SECOND-HARMONIC GROWTH OF A FINITE-AMPLITUDE WAVE ALONG [100] IN A CUBIC CRYSTAL

A plane longitudinal wave of frequency ω enters a lossless, nonlinear crystal. This guide derives the amplitude of the wave it generates at 2ω. At each "Predict" line, cover what follows and write down your answer before reading on.

1. Premises and conventions

(a) The crystal is a homogeneous half-space X ≥ 0, initially unstressed and at rest. It is cubic with mirror planes perpendicular to the cube axes, and X runs along [100].

(b) X labels a material point by its position before deformation. The point's displacement u(X,t) is along [100] and depends on X and t alone. Subscripts X and t denote partial derivatives, and ρ is the density of the undeformed crystal.

(c) The motion is isentropic and lossless. The internal energy φ per undeformed volume depends on the local strain alone, so there is no dispersion.

(d) The face X = 0 is moved in a prescribed way, and no wave returns from the far side.

(e) The amplitude is small enough to expand in powers of it. Terms up to second order are kept.

Is a purely longitudinal motion consistent? Reflection in a mirror plane containing [100] and perpendicular to another cube axis leaves both the crystal and the displacement field unchanged. It reverses the transverse force along that other axis. A force equal to its own negative is zero, so no transverse motion is driven.

2. From elastic constants to the wave equation

An element of length dX is stretched to (1 + u_X)dX. The Lagrangian strain is half the change in squared length, relative to the original squared length:

η = ½[(1 + u_X)² − 1] = u_X + ½u_X².

All other strain components vanish. With Brugger's definition, C11 and C111 are the second and third derivatives of φ with respect to η at η = 0. Hence

φ = ½C11 η² + (1/6)C111 η³ + terms of fourth order.

Predict: if C111 were zero, would the energy be purely quadratic in u_X?

It would not, because η itself contains u_X². Squaring and cubing η gives

η² = u_X² + u_X³ + ¼u_X⁴,
η³ = u_X³ + terms of fourth order.

Collecting powers,

φ = ½C11 u_X² + (1/6)(3C11 + C111)u_X³ + terms of fourth order.

The 3C11 comes from the geometry of finite strain, and C111 from the anharmonic energy.

The Lagrangian density is ½ρu_t² − φ(u_X). Its Euler–Lagrange equation is

ρu_tt = ∂/∂X (dφ/du_X).

The derivative in the bracket is the force per undeformed area:

dφ/du_X = C11 u_X + ½(3C11 + C111)u_X² + terms of third order.

Differentiating with respect to X and keeping terms to second order,

ρu_tt = M2 u_XX + M3 u_X u_XX,

M2 = C11,  M3 = 3C11 + C111.

The factor ½ has disappeared because the derivative of u_X² is 2u_X u_XX.

Define, for M2 > 0,

c² = M2/ρ,  β = −M3/M2 = −(3C11 + C111)/C11.

Division by ρ turns the wave equation into

u_tt = c²u_XX − βc²u_X u_XX.   (1)

3. Separating the orders

Let the face move as u(0,t) = εg(t), where ε counts powers of the amplitude and is set to 1 at the end. The function g is smooth and vanishes for t ≤ 0. Write

u = εu₁ + ε²u₂ + …

and insert this in (1).

Predict: which products feed the equation for u₂?

The nonlinear term already contains two factors of u. At order ε², both factors must therefore be u₁:

order ε:  u₁_tt − c²u₁_XX = 0,  u₁(0,t) = g(t);   (2)

order ε²:  u₂_tt − c²u₂_XX = −βc²u₁_X u₁_XX,  u₂(0,t) = 0.   (3)

The whole prescribed displacement is assigned to u₁, so u₂ vanishes at the face. Both fields vanish before the drive begins.

The solution of (2) that travels into the crystal is

u₁ = g(τ),  τ = t − X/c.

Let a prime denote a derivative with respect to τ. Each X derivative brings a factor −1/c:

u₁_X = −g′/c,  u₁_XX = g″/c².

The right side of (3) becomes

−βc² · (−g′/c) · (g″/c²) = βg′g″/c.

4. Solving for the generated wave

The source depends on τ alone. A natural first attempt is u₂ = h(τ).

Predict: what does the left side of (3) give for this attempt?

It gives h″ − c²h″/c² = 0. Any function of τ is a free wave and cannot balance a nonzero source. The source keeps step with the wave it generates, which suggests an amplitude that accumulates with distance. Try instead

u₂ = X h(τ).

Its derivatives are

u₂_tt = X h″,
u₂_X = h − X h′/c,
u₂_XX = −2h′/c + X h″/c².

Substitution cancels the terms proportional to X:

u₂_tt − c²u₂_XX = 2c h′.

Equation (3) therefore requires

2c h′ = βg′g″/c.

Since g′g″ = ½(g′²)′, this is

h′ = β(g′²)′/(4c²).

Both h and g′ vanish before the wave arrives, so the integration constant is zero:

u₂ = βX g′(τ)²/(4c²).   (4)

This vanishes at X = 0, as required.

Could another solution satisfy the same conditions? The difference w of two solutions obeys the free wave equation, with zero initial displacement and velocity and zero displacement at the face. By d'Alembert's theorem w = p(X − ct) + q(X + ct). The initial conditions make p and q constants of opposite value for positive arguments. The face condition p(−ct) = −q(ct) extends the same constant value of p to negative arguments. Hence w = 0, and (4) is the unique second-order solution.

5. Reading off the second harmonic

After a smooth switch-on ending at time t_s, let the face oscillate sinusoidally:

g(t) = −A1 sin ωt,  t ≥ t_s.

With k = ω/c, the first-order wave at times t ≥ t_s + X/c is

u₁ = A1 sin(kX − ωt).

Predict: which frequencies does the square in (4) contain?

Here g′(τ) = −A1ω cos ωτ, so

g′² = A1²ω² cos²ωτ = ½A1²ω²(1 + cos 2ωτ).

There is a part at 2ω and a part that does not oscillate. Using ωτ = ωt − kX and ω/c = k in (4),

u₂ = (βk²A1²X/8)[1 + cos(2kX − 2ωt)].

The coefficient of the oscillating term is the signed second-harmonic amplitude. At propagation distance x, where X = x,

A2 = βk²A1²x/8,  β = −(3C11 + C111)/C11.   (5)

This is the result sought. The sign of β fixes the phase: reversing it reverses the second harmonic. The non-oscillating term is a displacement of the same size, A2; it comes from the mean of g′² in (4).

Predict: if frequency is doubled while A1 and x are held fixed, how does A2 change?

The speed c does not depend on frequency, so k doubles and A2 grows by a factor of 4. Doubling A1 at fixed frequency also gives a factor of 4, while doubling x gives a factor of 2.

Equation (5) holds under premises (a) to (e). In particular, the second-order displacement must remain small compared with A1. Since |u₂| reaches at most 2|A2|, this condition reads

2|A2|/A1 = |β|k²A1x/4 ≪ 1.

6. Numerical illustration: a copper model at 30 MHz

A longitudinal wave with displacement amplitude A1 = 1 nm and frequency 30 MHz enters a copper crystal along [100]. Find A2 after x = 10 mm.

The compiled room-temperature value is C11 = 168.3 GPa (D. N. Blaschke), used here as the isentropic constant. The model is completed by an assumed third-order constant C111 = −1300 GPa and an assumed density ρ = 9000 kg/m³. The results below therefore belong to this model.

Predict: is β positive or negative?

The third-order coefficient is

M3 = 3C11 + C111 = −795 GPa.

It is negative, because the negative C111 outweighs the geometric term. Thus

β = −M3/C11 = 4.72.

The speed and wave number are

c = √(C11/ρ) = 4320 m/s,

k = 2πf/c = 43.6 mm⁻¹, where f = ω/(2π).

Equation (5) then gives

A2 = βk²A1²x/8 = 0.0112 nm,

A2/A1 = 0.0112.

The largest second-order displacement, 2A2, is less than one twentieth of A1, in keeping with the ordering used in the derivation. In this model, the wave at 60.0 MHz has a displacement amplitude of 0.0112 nm after 10 mm of travel.

The second-harmonic amplitude rises in a straight line from zero at the face, and each doubling of the drive frequency makes the line four times as steep. The curves show A2 from (5) against propagation distance x in the copper model, for drive frequencies of 15, 30 and 60 MHz, with A1 held at 1 nm.

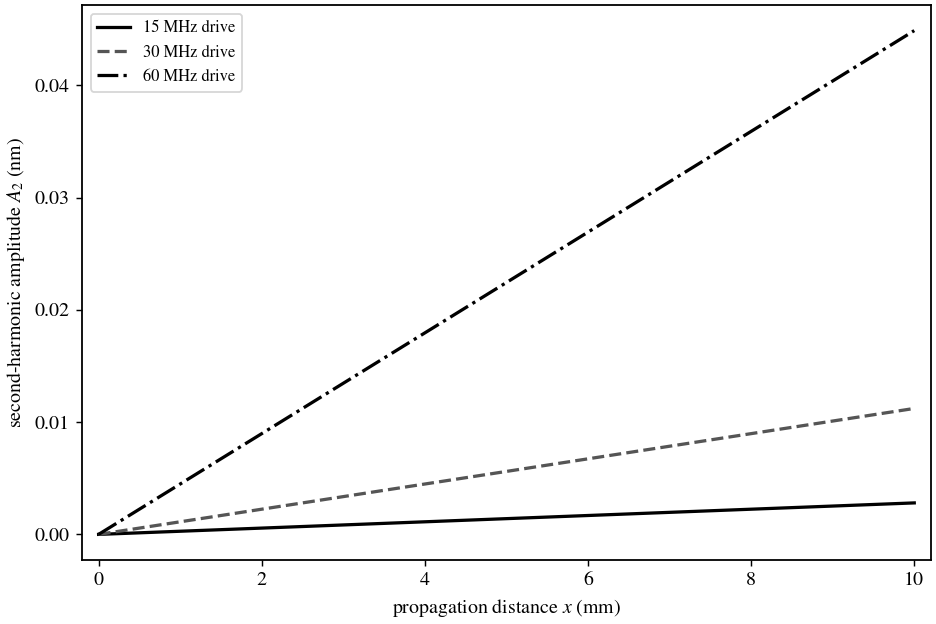

